# Branch point of the nearly-free-electron gap

## Model and conventions

- An electron of free mass $m$ moves in the cosine potential $U(z)=V(e^{iGz}+e^{-iGz})$ with $V>0$. The $z$ axis lies along a reciprocal vector of length $G$, and the period is $d=2\pi/G$. The mean of $U$ is the zero of energy.
- A wavevector $k_\parallel$ normal to $z$ adds $\hbar^2k_\parallel^2/2m$ to every energy. Set $k_\parallel=0$.
- The wavevector along $z$ is $k=G/2+\kappa$. Real $\kappa$ is restricted to $|\kappa|\le G/2$. Complex $\kappa$ is allowed.
- The energy scale and the coupling strength are
$$E_0=\frac{\hbar^2G^2}{8m},\qquad v=\frac{V}{E_0},$$
and $0<v<1$ is a premise throughout.
- Problems 1 to 6 use the two-wave model, in which the wave function is restricted to the plane waves $k$ and $k-G$. Problem 7 adds the next pair.
- The band below the gap is called the valence band, the band above it the conduction band.

## Problem 1. The secular equation

Reduce the Schrödinger equation to a $2\times2$ problem and find the relation between $E$ and $\kappa$, in a form valid for complex $\kappa$.

**Solution.** Write the Bloch wave as a sum over odd integers $n$:

$$\psi(z)=e^{i\kappa z}\sum_{n\ \mathrm{odd}}c_n\,e^{inGz/2}.$$

The term $n=1$ has wavevector $k$, and the term $n=-1$ has $k-G$. The two exponentials in $U$ change $n$ by $\pm2$. Equate the coefficients of each exponential:

$$\frac{\hbar^2}{2m}\left(\kappa+\frac{nG}{2}\right)^2c_n+V\,(c_{n-2}+c_{n+2})=E\,c_n. \tag{1}$$

No complex conjugate was taken, so (1) holds for complex $\kappa$. Keep $n=\pm1$ and expand the squares. The matrix acting on $(c_1,c_{-1})$ is

$$H(\kappa)=\begin{pmatrix}E_0+\eta+\beta&V\\V&E_0+\eta-\beta\end{pmatrix},\qquad \eta=\frac{\hbar^2\kappa^2}{2m},\quad \beta=\frac{\hbar^2G\kappa}{2m}. \tag{2}$$

The term $\eta$ is common to both waves, while $\beta$ separates them. They are related by $\beta^2=4E_0\eta$. Hence $\det(H-E)=0$ reads

$$(E-E_0-\eta)^2=V^2+4E_0\eta. \tag{3}$$

## Problem 2. The real bands

For real $\kappa$ find (a) the gap, (b) the wave functions at its edges, (c) the effective masses at its edges.

**Solution.** (a) Equation (3) has the two roots

$$E_\pm=E_0+\eta\pm\sqrt{V^2+4E_0\eta}, \tag{4}$$

with $0\le\eta\le E_0$. The upper root increases with $\eta$, so its minimum is at $\kappa=0$.

For the lower root, $E_-\le E_0-V$ is equivalent to $\eta+V\le\sqrt{V^2+4E_0\eta}$. Squaring gives $\eta\,[\eta-2(2E_0-V)]\le0$. This is satisfied because $\eta\le E_0$ and $V<E_0$. The maximum of the lower band is therefore at $\kappa=0$ too. The edges and the gap $E_g=E_c-E_v$ are given by

$$E_v=E_0-V,\qquad E_c=E_0+V,\qquad \frac{E_g}{2}=V. \tag{5}$$

Midgap lies at $E_0$.

(b) At $\kappa=0$ the eigenvectors of (2) are $(1,1)$ for $E_c$ and $(1,-1)$ for $E_v$. Up to constant factors,

$$\psi_c=\cos\frac{Gz}{2},\qquad \psi_v=\sin\frac{Gz}{2}.$$

The density $\psi_c^2$ peaks on the maxima of $U$, and $\psi_v^2$ peaks on its minima. Over one period the two functions are orthogonal and have equal norms.

(c) To first order in $\eta$, (4) gives

$$E_\pm=E_0\pm V+\eta\left(1\pm\frac{2}{v}\right).$$

Define positive masses by $E_+=E_c+\hbar^2\kappa^2/2m_c$ and $E_-=E_v-\hbar^2\kappa^2/2m_v$ at this order. Then

$$\frac{m_c}{m}=\frac{v}{2+v},\qquad \frac{m_v}{m}=\frac{v}{2-v}. \tag{6}$$

The valence mass is the larger of the two.

## Problem 3. Solutions inside the gap

Let the crystal fill $z>0$, and let $x=E-E_0$ with $|x|<V$. (a) Show that a decaying solution exists at each such energy, and find its decay constant. (b) Find the behaviour of the decay constant near the two edges.

**Solution.** (a) Put $\kappa=iq$. For $q>0$ the wave carries the factor $e^{-qz}$ and is normalisable on $z>0$. Define

$$W=\frac{\hbar^2q^2}{2m}=-\eta.$$

Equation (3) becomes

$$(x+W)^2+4E_0W=V^2, \tag{7}$$

or, ordered in powers of $W$,

$$W^2+2\,(x+2E_0)\,W+x^2-V^2=0.$$

The product of the roots is $x^2-V^2$, which is negative inside the gap. So both roots are real, one positive and one negative.

The negative root means a real $\kappa$ with $\eta>x+2E_0>E_0$. It lies outside the range $|\kappa|\le G/2$ and is discarded. The positive root is

$$W(x)=\sqrt{4E_0^2+4E_0x+V^2}-2E_0-x,\qquad q=\frac{\sqrt{2mW}}{\hbar}. \tag{8}$$

Across the gap the wavevector is thus $k=G/2+iq$, with a fixed real part. From the form of the Bloch wave,

$$\psi(z+d)=-e^{-qd}\,\psi(z).$$

The probability density falls by the factor $e^{-2qd}$ per period, and its decay length is $1/2q$. No matching condition at $z=0$ was used, so $q(E)$ is a property of the bulk crystal.

(b) At $x=\pm V$ the square root in (8) equals $2E_0\pm V$, so $W=0$ at both edges. The slope is

$$\frac{dW}{dx}=\frac{2E_0}{\sqrt{4E_0^2+4E_0x+V^2}}-1. \tag{9}$$

It equals $v/(2-v)$ at $x=-V$ and $-v/(2+v)$ at $x=V$. By (6) these are $m_v/m$ and $-m_c/m$. To first order in the distance from the respective edge,

$$q^2=\frac{2m_v\,(E-E_v)}{\hbar^2},\qquad q^2=\frac{2m_c\,(E_c-E)}{\hbar^2}.$$

The curve $q(E)$ joins the two band edges. Its square rises more steeply from the valence edge than from the conduction edge.

## Problem 4. The peak of the imaginary wavevector

(a) Find the largest value $q_B$ of $q$ and the energy $E_B$ at which it occurs, in terms of $E_g$ and $G$. (b) Identify the term of (2) that moves $E_B$ away from midgap. (c) Compare $q_B$ with the value of $q$ at midgap.

**Solution.** (a) Rearrange (7):

$$4E_0W=V^2-(x+W)^2\le V^2.$$

Equality holds when $x=-W$. The peak therefore has

$$W_B=\frac{V^2}{4E_0},\qquad x_B=-\frac{V^2}{4E_0}.$$

Since $|x_B|=vV/4<V$, this point is inside the gap. As a check, at $x_B$ the square root in (9) equals $2E_0$ and the slope vanishes. The slope (9) decreases monotonically with $x$, so there is no second extremum.

Insert $V=E_g/2$ and $E_0=\hbar^2G^2/8m$:

$$W_B=\frac{E_g^2}{4}\cdot\frac{2m}{\hbar^2G^2}=\frac{mE_g^2}{2\hbar^2G^2},\qquad q_B^2=\frac{2mW_B}{\hbar^2}=\frac{m^2E_g^2}{\hbar^4G^2}.$$

Write $\delta$ for the depth of the peak below midgap. The result is

$$\boxed{\;q_B=\frac{mE_g}{\hbar^2G},\qquad E_B=\frac{E_v+E_c}{2}-\delta,\qquad \delta=\frac{mE_g^2}{2\hbar^2G^2}\;} \tag{10}$$

Within the two-wave model no expansion in $v$ was made. Equivalent forms are

$$q_B=\frac{vG}{4},\qquad \delta=\frac{\hbar^2q_B^2}{2m}=\frac{vE_g}{8}=\frac{v^2E_0}{4}. \tag{11}$$

(b) Delete the common term $\eta$ from the diagonal of (2) and keep $\beta$. In place of (7) one finds $x^2+4E_0W=V^2$. This curve is even in $x$, and it peaks at midgap with the same $q_B$.

The displacement therefore comes from $\eta$. For imaginary $\kappa$ this kinetic term is negative, and at the peak it equals $-\hbar^2q_B^2/2m=-\delta$.

(c) At $x=0$, (8) gives

$$W(0)=\sqrt{4E_0^2+V^2}-2E_0=\frac{V^2}{2E_0+\sqrt{4E_0^2+V^2}}.$$

Divide by $W_B$ and take the square root:

$$\frac{q(0)}{q_B}=\left(\frac{2}{1+\sqrt{1+v^2/4}}\right)^{1/2}. \tag{12}$$

For small $v$ the ratio is $1-v^2/32+O(v^4)$. The relative displacement $\delta/E_g$ is of first order in $v$, while the relative gain in $q$ between midgap and the peak is of second order.

## Problem 5. The peak is a branch point

(a) Show that the function $E(\kappa)$ has a square-root branch point at $\kappa=iq_B$, with energy $E_B$. (b) Find the wave function throughout the gap, and its valence and conduction content at $E_B$.

**Solution.** (a) By (10), $V=\hbar^2Gq_B/2m$. Equation (4) then takes the form

$$E_\pm(\kappa)=E_0+\frac{\hbar^2\kappa^2}{2m}\pm\frac{\hbar^2G}{2m}\sqrt{\kappa^2+q_B^2}. \tag{13}$$

The radicand has simple zeros at $\kappa=\pm iq_B$. At either zero both roots equal $E_0-\hbar^2q_B^2/2m=E_B$.

Put $\kappa=iq_B+\rho e^{i\varphi}$. To leading order in $\rho/q_B$ the square root is $\sqrt{2iq_B\rho}\;e^{i\varphi/2}$. One circuit, $\varphi\to\varphi+2\pi$, reverses its sign and turns $E_-$ into $E_+$. The valence and conduction bands are thus two sheets of one analytic function, joined at the branch point.

At $\kappa=iq_B$ one has $\beta=iV$, and (2) gives

$$H-E_B=V\begin{pmatrix}i&1\\1&-i\end{pmatrix}.$$

This matrix has rank one and its square is zero. The two eigenvectors have merged into the single vector $(1,-i)$.

(b) Since $4E_0W=V^2q^2/q_B^2$, equation (7) is solved by

$$x+W=V\cos\theta,\qquad q=q_B\sin\theta,\qquad 0\le\theta\le\pi.$$

With $W=\delta\sin^2\theta$ the energy is

$$E=E_0+V\cos\theta-\delta\sin^2\theta. \tag{14}$$

Its derivative is $-\sin\theta\,(V+2\delta\cos\theta)$, which is negative for $0<\theta<\pi$ because $2\delta<V$. As $\theta$ runs from $0$ to $\pi$, the energy passes once through the gap from $E_c$ to $E_v$. The branch point is at $\theta=\pi/2$. The part of the gap above $E_B$ belongs to the sheet $E_+$, and the part below it to $E_-$.

Now $\beta=iV\sin\theta$, and the first row of $(H-E)c=0$ gives

$$\frac{c_{-1}}{c_1}=\frac{x+W-\beta}{V}=e^{-i\theta}.$$

Choose $c_{\pm1}=\tfrac12e^{\pm i\theta/2}$. The wave function is real:

$$\psi=e^{-qz}\cos\left(\frac{Gz}{2}+\frac{\theta}{2}\right)=e^{-qz}\left(\psi_c\cos\frac{\theta}{2}-\psi_v\sin\frac{\theta}{2}\right). \tag{15}$$

Define the conduction and valence weights as the squared coefficients in the last bracket:

$$w_c=\cos^2\frac{\theta}{2},\qquad w_v=\sin^2\frac{\theta}{2}.$$

Above $E_B$ the conduction weight is the larger, and below $E_B$ the valence weight. At $E_B$ both are $1/2$.

One energy therefore has three properties in this model: the decay is fastest, the two sheets meet, and the two edge states enter with equal weight.

## Problem 6. Position in the gap and band offsets

(a) Express the position of $E_B$ through the edge masses. (b) Two crystals obey the model with the same $G$ and with gaps $E_{g1}<E_{g2}$. Take as a premise that their branch points line up at the interface. Find the band offsets.

**Solution.** (a) From (11),

$$\frac{E_B-E_v}{E_g}=\frac12-\frac{v}{8}. \tag{16}$$

For $0<v<1$ this fraction lies between $3/8$ and $1/2$. From (6), $(m_v-m_c)/(m_v+m_c)=v/2$, so

$$\delta=\frac{E_g}{4}\,\frac{m_v-m_c}{m_v+m_c}. \tag{17}$$

The branch point is displaced from midgap toward the edge with the larger mass.

(b) Measured from the common branch point, the edges of crystal $j$ lie at $\delta_j\pm E_{gj}/2$. Define the offsets $\Delta E_v=E_{v1}-E_{v2}$ and $\Delta E_c=E_{c2}-E_{c1}$. Then

$$\Delta E_{c}=\frac{E_{g2}-E_{g1}}{2}+(\delta_2-\delta_1),\qquad \Delta E_{v}=\frac{E_{g2}-E_{g1}}{2}-(\delta_2-\delta_1).$$

Insert (10) and factor the difference of squares:

$$\Delta E_{c,v}=\frac{E_{g2}-E_{g1}}{2}\left[1\pm\frac{m\,(E_{g1}+E_{g2})}{\hbar^2G^2}\right], \tag{18}$$

with the upper sign for $\Delta E_c$. The fraction inside the bracket equals $(v_1+v_2)/4$, which is less than $1/2$. Both offsets are positive, so the narrower gap lies inside the wider one. The conduction offset is the larger, and the two add up to $E_{g2}-E_{g1}$.

## Problem 7. The next pair of plane waves

The displacement $\delta$ is of second order in $V$. So is the level shift caused by the waves $n=\pm3$, which were left out. Include them. (a) Find the band edges and the decay constant. (b) Decide whether (10) survives at leading order in $v$.

**Solution.** (a) Use the scaled variables

$$\xi=\frac{E}{E_0},\qquad s=\frac{2q}{G},\qquad y=\xi+s^2.$$

Divide (1) by $E_0$ and keep $n=-3,-1,1,3$. The secular matrix is tridiagonal, with off-diagonal entries $v$ and diagonal entries

$$D_n=(n+is)^2-\xi=n^2-y+2ins.$$

For real $\xi$ and $s$, $D_{-n}$ is the complex conjugate of $D_n$. Expand the determinant in its two $2\times2$ diagonal blocks:

$$|D_1D_3-v^2|^2-v^2|D_3|^2=0. \tag{19}$$

With $A=(1-y)(9-y)-v^2$ one has $D_1D_3-v^2=A-12s^2+8is\,(3-y)$. Equation (19) is then a quadratic in $\tau=12s^2$:

$$\tau^2+B\tau+C=0,$$

$$B=\tfrac{16}{3}(3-y)^2-2A-3v^2,\qquad C=A^2-v^2(9-y)^2.$$

At the band edges $s=0$, so $y=\xi$ and $C=0$. This condition factors into $(1\pm v-\xi)(9-\xi)=v^2$. The lower root of each factor is an edge of the first gap:

$$\xi_\pm=\frac{10\pm v-\sqrt{(8\mp v)^2+4v^2}}{2}=1\pm v-\frac{v^2}{8}\mp\frac{v^3}{64}+O(v^4). \tag{20}$$

For $\xi_-<y<\xi_+$ the two factors of $C$ have opposite signs. So $C<0$, and there is one positive root:

$$s^2(y)=\frac{\sqrt{B^2-4C}-B}{24}. \tag{21}$$

The peak follows from $ds^2/dy=0$. If it lies at $y_B$ with height $s_B$, then $q_B=s_BG/2$ and $\xi_B=y_B-s_B^2$.

(b) Write (19) as $|Z|=v$ with $Z=D_1-v^2/D_3$. The parts of $Z$ are

$$\mathrm{Re}\,Z=1-y-\frac{v^2(9-y)}{|D_3|^2},\qquad \mathrm{Im}\,Z=2s+\frac{6v^2s}{|D_3|^2},$$

where $|D_3|^2=(9-y)^2+36s^2$. From $\mathrm{Im}\,Z\le v$ it follows that $s\le v/2$.

At the peak $ds/dy=0$, so the derivative of $|Z|^2$ with respect to $y$ at fixed $s$ vanishes:

$$\mathrm{Re}\,Z\;\partial_y\mathrm{Re}\,Z+\mathrm{Im}\,Z\;\partial_y\mathrm{Im}\,Z=0.$$

Here $\partial_y\mathrm{Re}\,Z=-1+O(v^2)$, $\mathrm{Im}\,Z=O(v)$ and $\partial_y\mathrm{Im}\,Z=O(v^3)$. Hence $\mathrm{Re}\,Z=O(v^4)$ at the peak, and $|D_3|^2=64+O(v^2)$ there. The real part fixes $y_B$, and $|Z|=v$ fixes $s_B$:

$$y_B=1-\frac{v^2}{8}+O(v^4),\qquad s_B=\frac v2\left(1-\frac{3v^2}{64}\right)+O(v^5).$$

So $\xi_B=1-3v^2/8+O(v^4)$. By (20), midgap lies at $1-v^2/8+O(v^4)$. The difference is

$$\frac{\delta}{E_0}=\frac{v^2}{4}+O(v^4),$$

in agreement with (11). At second order the extra waves lower midgap and the branch point by the same amount, $V^2/8E_0$. With $\delta$ measured from the shifted midgap, both formulas of (10) hold up to relative corrections of order $v^2$.

## Problem 8. A model of silicon

Take a diamond lattice with an assumed cubic lattice constant $a=$ 0.54 nm. Keep the single pair of Fourier components $\pm\mathbf G$ with $\mathbf G=(2\pi/a)(1,1,1)$. Let it open an assumed average gap $E_g=$ 4.8 eV.

This parameter is distinct from the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). The edges $E_v$ and $E_c$ and all results below are those of the model.

(a) Find $G$, $E_0$ and $v$. (b) Find the branch point and the decay lengths there. (c) Find the changes caused by the waves $n=\pm3$ at fixed $V$. (d) Replace the assumed gap by the energy of a single oscillator that reproduces the static dielectric constant of silicon, and repeat (b) for $q_B$ and $\delta$.

**Solution.** (a) The diamond lattice is face-centred cubic with atoms at $0$ and $(a/4)(1,1,1)$. The structure factor of this basis for the vector $\mathbf G$ is $1+e^{-3\pi i/2}=1+i$. It does not vanish, so the lattice allows this Fourier component. The origin of $z$ is placed at a maximum of the resulting cosine.

- $G=2\pi\sqrt3/a=$ 20.2 nm$^{-1}$
- $d=a/\sqrt3=$ 0.312 nm
- $E_0=$ 3.87 eV
- $V=E_g/2=$ 2.4 eV
- $v=$ 0.620, which satisfies the premise $v<1$

(b) Equation (10) gives

$q_B=$ **3.13 nm$^{-1}$** and $\delta=$ **0.372 eV**.

The branch point lies 2.03 eV above $E_v$. By (16) this is the fraction 0.422 of the gap. The masses (6) are $m_c/m=$ 0.237 and $m_v/m=$ 0.450, and with them (17) returns the same $\delta$.

At $E_B$ the amplitude decays over $1/q_B=$ 0.320 nm and the probability density over $1/2q_B=$ 0.160 nm. These are the shortest decay lengths in the gap. Per period the density falls by the factor $e^{-2q_Bd}=e^{-\pi v}=$ 0.142. At midgap, (12) gives $q(0)/q_B=$ 0.988.

Equations (14) and (15) trace the whole gap:

| $\theta$ | $E-E_v$ (eV) | $q$ (nm$^{-1}$) | $w_c$ |
|---|---|---|---|
| $\pi$ | 0 | 0 | 0 |
| $3\pi/4$ | 0.52 | 2.21 | 0.146 |
| $\pi/2$ | 2.03 | 3.13 | 1/2 |
| $\pi/4$ | 3.91 | 2.21 | 0.854 |
| 0 | 4.80 | 0 | 1 |

(c) Take the edges from (20) in closed form, and maximise (21) numerically. The peak is at $y_B=$ 0.953 with $s_B=$ 0.305.

| Quantity | Two waves | Four waves |
|---|---|---|
| Gap (eV) | 4.80 | 4.77 |
| Midgap energy (eV) | 3.87 | 3.68 |
| $E_B$ (eV) | 3.50 | 3.33 |
| $\delta$ (eV) | 0.372 | 0.356 |
| $q_B$ (nm$^{-1}$) | 3.13 | 3.07 |

The added waves lower $q_B$ by 1.7 % and $\delta$ by 4.5 %. The branch point stays below midgap.

The peak of $q(E)$ leans toward the valence edge, both for two waves, from (8), and for four waves, from (21). Each curve is drawn against the energy from its own midgap, at $V=$ 2.4 eV and $v=$ 0.620. Deleting the kinetic term $\eta$ from (2) leaves a symmetric curve with the same height $q_B=$ 3.13 nm$^{-1}$ as the two-wave result, whose peak lies $\delta=$ 0.372 eV lower in energy.

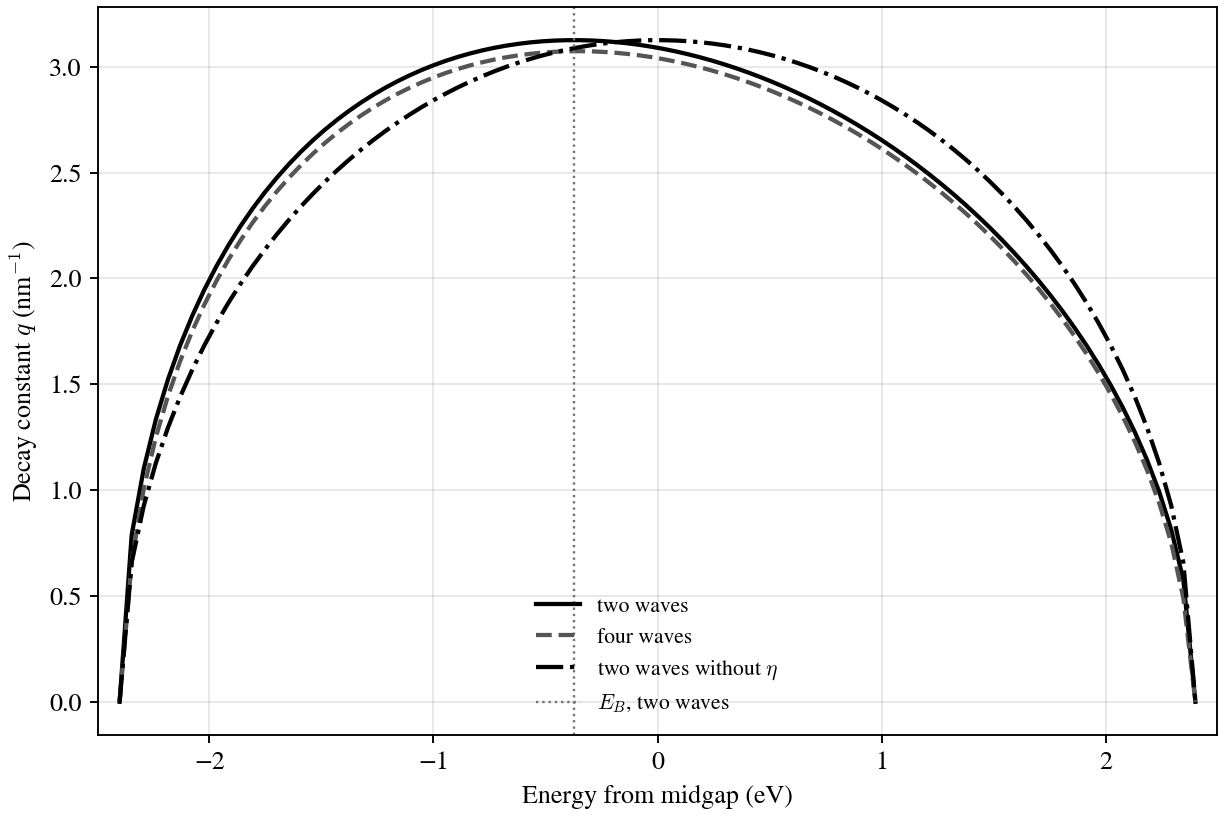

(d) Assume 4 valence electrons per atom. With 8 atoms per cubic cell, their density is $N=$ 2.03 × 10²³ cm$^{-3}$. Treat each as an oscillator of charge $-e$, mass $m$ and frequency $\omega=E_g'/\hbar$, driven by the macroscopic field $\mathcal E$.

A static field displaces each electron by $-e\mathcal E/m\omega^2$ and produces the polarisation $Ne^2\mathcal E/m\omega^2$. In SI units,

$$\varepsilon_r=1+\frac{Ne^2\hbar^2}{\varepsilon_0mE_g'^2},\qquad E_g'=\hbar\sqrt{\frac{Ne^2}{\varepsilon_0m\,(\varepsilon_r-1)}}.$$

The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 at 300 K (compiled value, Ioffe Institute). It gives $E_g'=$ 5.12 eV and $v=$ 0.661, again below 1.

At fixed $G$, (10) makes $q_B$ proportional to the gap and $\delta$ proportional to its square. With the oscillator gap the imaginary wavevector peaks at 3.33 nm$^{-1}$, at an energy 0.423 eV below midgap. With the assumed average gap of 4.8 eV it peaks at 3.13 nm$^{-1}$, at an energy 0.372 eV below midgap.